Cold wall or warm wall for isopropyl alcohol in helium, and what do my readings say about a and D?

Question

I am setting up the growth tube of a condensation particle counter. The carrier gas is helium and the working vapor is isopropyl alcohol. The gas enters saturated at T_in, flows through a round tube whose wall is wetted with alcohol at T_wall, and should become supersaturated on the axis so that particles grow into countable droplets. I don't know whether the wall has to be colder or warmer than the gas.

Here is a run with particle-free gas and a cold wall. The readings are made for this exercise and rounded as instrument data are.

Tube radius R = 5 mm, volume flow Q = 78.5 cm³/s
Inlet: T_in = 290.00 K, saturated vapor pressure p_in = 3614 Pa
Wall: T_wall = 288.00 K, saturated vapor pressure p_w = 3180 Pa
Axis at x₁ = 80 mm: T = 288.53 K, vapor pressure p = 3552 Pa
Axis at x₂ = 120 mm: T = 288.22 K, vapor pressure p = 3477 Pa

Standard errors: 0.01 K for each temperature, 2 Pa for each pressure, all independent, and 2 % for the flow. Treat R, x₁ and x₂ as known.

Can I get the thermal diffusivity a, the vapor diffusivity D and the steepness b = d ln p_sat/dT from this? How far can I trust them, and which wall do I need?

Answer

Yes. The first station gives a and D, the two saturated pressures give b, and the second station is left over as a check. The choice of wall depends on whether the Lewis number Le = a/D lies above or below 1.

1. The model

I assume steady, fully developed laminar flow with velocity 2U(1 − ρ²), where ρ = r/R and U = Q/(πR²). Properties and total pressure are constant, the vapor is dilute, and no droplets take up vapor or release heat. Thermal diffusion and conduction or diffusion along the axis are left out. The inlet profiles are uniform.

Define the fractions of the inlet-to-wall difference that survive at a point:

θ = (T − T_wall)/(T_in − T_wall)
ω = (p − p_w)/(p_in − p_w)

Both start at 1, vanish at the wall and obey the same equation. With ξ = ax/(UR²) for heat, or ξ = Dx/(UR²) for vapor, it reads

2(1 − ρ²) ∂g/∂ξ = (1/ρ) ∂/∂ρ(ρ ∂g/∂ρ).   (1)

Call the solution on the axis G(ξ). Then θ = G(ax/(UR²)) and ω = G(Dx/(UR²)). Since UR² = Q/π, the scaled distances are

ξ_a = πax/Q,   ξ_D = πDx/Q.   (2)

The tube radius has dropped out.

G decreases with ξ. By the maximum principle, g never exceeds its initial value 1. The profile at a small distance h therefore lies at or below the initial one. Both evolve under the same linear equation with zero wall value, so g(ξ + h) ≤ g(ξ) from then on, and the strong maximum principle makes the inequality strict inside the tube. A measured fraction between 0 and 1 thus belongs to one value of ξ.

2. Which wall gives supersaturation

Let S = p/p_sat(T), dT = T_in − T_wall and β = b dT. To first order in dT, the vapor pressure is p_w(1 + βω) and the saturation pressure at the local temperature is p_w(1 + βθ). Dividing gives

S − 1 = b dT [G(ξ_D) − G(ξ_a)].   (3)

If D < a, then ξ_D < ξ_a at every x > 0, and the bracket is positive because G decreases. Supersaturation then needs dT > 0, a cold wall. If D > a, the bracket is negative and the wall must be warm. This is the rule at fixed x for small dT.

Your data settle the sign before any fitting. At the first station

θ₁ = 0.265,   ω₁ = 0.857.

More of the vapor difference than of the temperature difference has survived. Hence D < a, and you need the cold wall. The size of a and D takes the function G itself.

3. The function G

Separate variables in (1) with g = φ(ρ) exp(−λ²ξ/2). The radial part obeys

φ″ + φ′/ρ + λ²(1 − ρ²)φ = 0,

and its solution with φ(0) = 1 is

φ(ρ) = exp(−λρ²/2) M(1/2 − λ/4, 1, λρ²).

M is Kummer's function, M(α, 1, y) = Σ (α)_m yᵐ/(m!)², where the sum starts at m = 0 and (α)_m = α(α + 1)…(α + m − 1), with (α)₀ = 1. The wall condition φ(1) = 0 fixes the values λₙ. The modes are orthogonal with weight ρ(1 − ρ²), so expanding the initial value 1 gives

Cₙ = ∫φₙ ρ(1 − ρ²)dρ / ∫φₙ² ρ(1 − ρ²)dρ, both from 0 to 1,
G(ξ) = Σ Cₙ exp(−kₙξ),   kₙ = λₙ²/2.   (4)

The first four terms are:

n = 1: k = 3.6568, C = 1.4764
n = 2: k = 22.305, C = −0.80612
n = 3: k = 56.961, C = 0.58876
n = 4: k = 107.62, C = −0.47585

I keep these four. At the vapor's ξ found below, the fourth term has the size 1.9 × 10⁻⁷.

4. Inferring a, D and b

Solve G(ξ_a) = θ₁ and G(ξ_D) = ω₁ numerically:

ξ_a = 0.4697,   ξ_D = 0.1369.

Equation (2) turns these into diffusivities:

a = ξ_a Q/(πx₁) = 1.47 cm²/s
D = ξ_D Q/(πx₁) = 0.428 cm²/s
Le = a/D = ξ_a/ξ_D = 3.43

For b, take ln p_sat as linear in T between the two temperatures:

β = ln(p_in/p_w) = 0.1279
b = β/dT = 0.0640 K⁻¹

These are the parameters of the model for your made-up run. They aren't reference data for the alcohol or for helium.

With a in hand, one omission can be sized. For the slowest thermal mode on the axis, the dropped term a ∂²T/∂x² divided by the retained term 2U ∂T/∂x has the magnitude k₁a²/(2U²R²) = 0.0016.

5. How the reading errors carry through

First step: from readings to fractions. Let y stand for T or p, and let Δ be its inlet value minus its wall value. Differentiating g = (y₁ − y_w)/Δ gives

δg = [δy₁ − (1 − g)δy_w − g δy_in]/Δ.   (5)

Three independent errors of size σ_y therefore combine to

σ_g = (σ_y/Δ) √[1 + (1 − g)² + g²].

For your readings, σ_θ = 0.0063 and σ_ω = 0.0061.

Second step: from fractions to ξ. Define the leverage

A(ξ) = −ξ G′(ξ) = Σ Cₙ kₙ ξ exp(−kₙξ).

A is positive because G decreases. From δg = G′δξ it follows that

δ ln ξ = −δg/A(ξ).   (6)

A fraction that is too high makes the diffusivity too low. Where A is small, the inference is poor: near the inlet the fraction has hardly left 1, and far downstream it has nearly vanished.

At x₁ the leverages are A(ξ_a) = 0.455 and A(ξ_D) = 0.334. The relative errors from the readings are

σ(ln ξ_a) = 1.4 %,   σ(ln ξ_D) = 1.8 %.

Third step: from ξ to diffusivities. Both a and D are proportional to Q, so the flow error adds in quadrature to each:

a = 1.47 ± 0.036 cm²/s
D = 0.428 ± 0.012 cm²/s

These two errors are correlated, since a wrong Q shifts both by the same factor. In Le the factor cancels. The temperature and pressure errors are independent, so

σ(ln Le) = √[σ²(ln ξ_a) + σ²(ln ξ_D)] = 2.3 %,
Le = 3.43 ± 0.079.

The distance of ln Le from zero is 54 standard errors. A wrong flow calibration cannot reverse the choice of wall, because Q doesn't enter Le.

The steepness has its own error. From b = ln(p_in/p_w)/dT,

(σ_b/b)² = σ_p²(1/p_in² + 1/p_w²)/β² + 2σ_T²/dT²,

which gives b = 0.0640 ± 6.2 × 10⁻⁴ K⁻¹.

If you repeat the run, the leverage tells you where to put the probes. A has its maximum at ξ = 0.294. With your flow and the inferred diffusivities, that is x = 50.1 mm for temperature and x = 172 mm for vapor. Your shared station lies between the two.

6. Does the second station agree?

The model has no freedom left at x₂. Scaling ξ by x₂/x₁ predicts the fractions there:

θ₂: predicted 0.112, read 0.110, difference −0.0023
ω₂: predicted 0.689, read 0.684, difference −0.0042

The error of such a difference isn't the error of one reading. The prediction inherits the error at x₁, multiplied by

m = A(ξx₂/x₁)/A(ξ),

and the inlet and wall readings enter both stations. Collecting each reading's coefficient from (5) gives

σ² = (σ_y/Δ)² {1 + m² + [(1 − g₂) − m(1 − g₁)]² + [g₂ − m g₁]²}.

This is 0.0063 for θ₂ and 0.0086 for ω₂. Both differences lie within one standard error. The check tests the shape of G along the tube. It does not test Q, which has cancelled from the prediction.

7. The supersaturation you get

Write q = Le and ξ = ξ_D. The bracket in (3) becomes

F(ξ) = G(ξ) − G(qξ).

For q > 1 it vanishes at the inlet, is positive inside and returns to zero far downstream, so it has a maximum. Setting F′ = 0 and multiplying by ξ gives a simple condition:

A(ξ*) = A(qξ*).   (7)

At the peak, vapor and heat have equal leverage. For your Le the solution is ξ* = 0.159, which lies at

x* = x₁ ξ*/ξ_D = 93.2 mm,

with F* = 0.601. First order in dT then gives S* − 1 = βF* = 0.0769.

The peak height depends on β and Le, and not on the flow or the radius. A larger flow moves the peak downstream in proportion to Q and leaves its height unchanged.

For the error of this height, note that F is stationary at ξ*. A small shift of the peak position contributes nothing to first order, and what remains is

δF* = A(qξ*) δ ln q = A(ξ*) δ ln q.

The pressures p_in and p_w enter both β and ω₁, so their effects must be added before squaring. Using (5) and (6), with Δp = p_in − p_w and K = βA(ξ*)/[A(ξ_D)Δp], the coefficients of the pressure errors are

δp₁: K
δp_in: F*/p_in − Kω₁
δp_w: −F*/p_w − K(1 − ω₁)

The temperature readings contribute −βA(ξ*)δθ₁/A(ξ_a). In the coefficient of δp_in the two parts have opposite signs and partly cancel. Adding the squares gives a standard error of 0.0011 for the first-order S* − 1.

There is also a truncation error, because your dT is finite. With ln p_sat linear in T, the model gives without expansion

S = [1 + (e^β − 1)ω]/e^(βθ)
  = 1 + β(ω − θ) + β²(ω/2 − ωθ + θ²/2) + …   (8)

At x* the closed form gives S = 1.081, so S − 1 = 0.0814. It differs from the first-order value by more than the reading error. Use (8) for the number and (3) for the sign.

The readings at x₁ confirm the sign without using G. Interpolating p_sat to the measured temperature gives S = p₁/(p_w e^(βθ₁)) = 1.080.

Now exchange the two temperatures, so that the wall is warm. β changes sign, and at the same x* equation (8) gives S = 0.9272. The gas there is undersaturated.

Does the choice of wall matter only at x*, or all along the tube? The plot shows S on the axis from the closed form in (8) for your cold wall and for the exchanged temperatures, both at Q = 78.5 cm³/s with the inferred a and D, together with the values from your two stations. Over the plotted range the cold wall keeps the gas supersaturated, with a peak near x*, while the warm wall keeps it undersaturated.

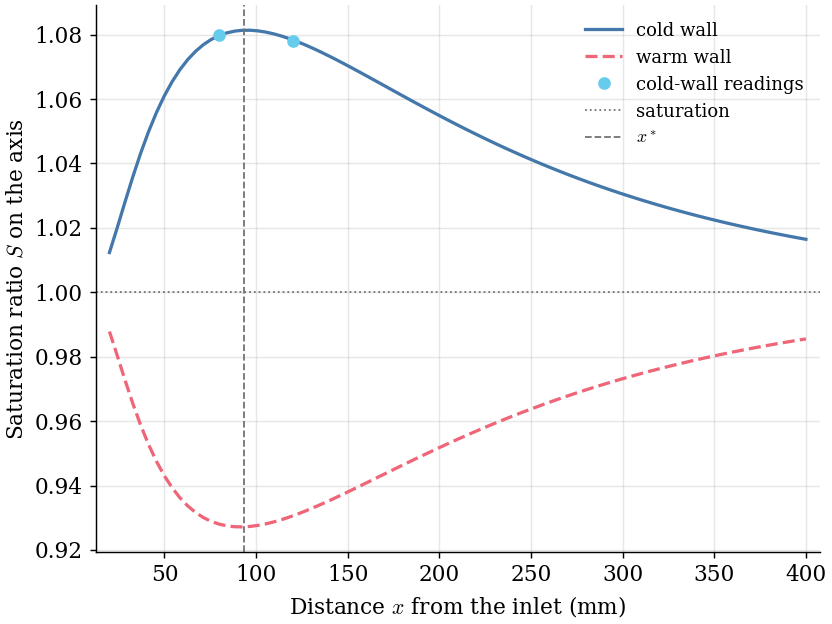

The β² term also shows what happens at Le = 1. Then ω = θ, the first-order term vanishes, and S − 1 = β²θ(1 − θ)/2 to second order, which is positive inside the tube for either sign of dT. The cold-or-warm rule therefore belongs to Le ≠ 1 and small enough dT.

So for your run: a = 1.47 cm²/s, D = 0.428 cm²/s, b = 0.0640 K⁻¹ and Le = 3.43. Keep the wall cold, and look for the highest supersaturation about 93 mm from the start of the wetted section.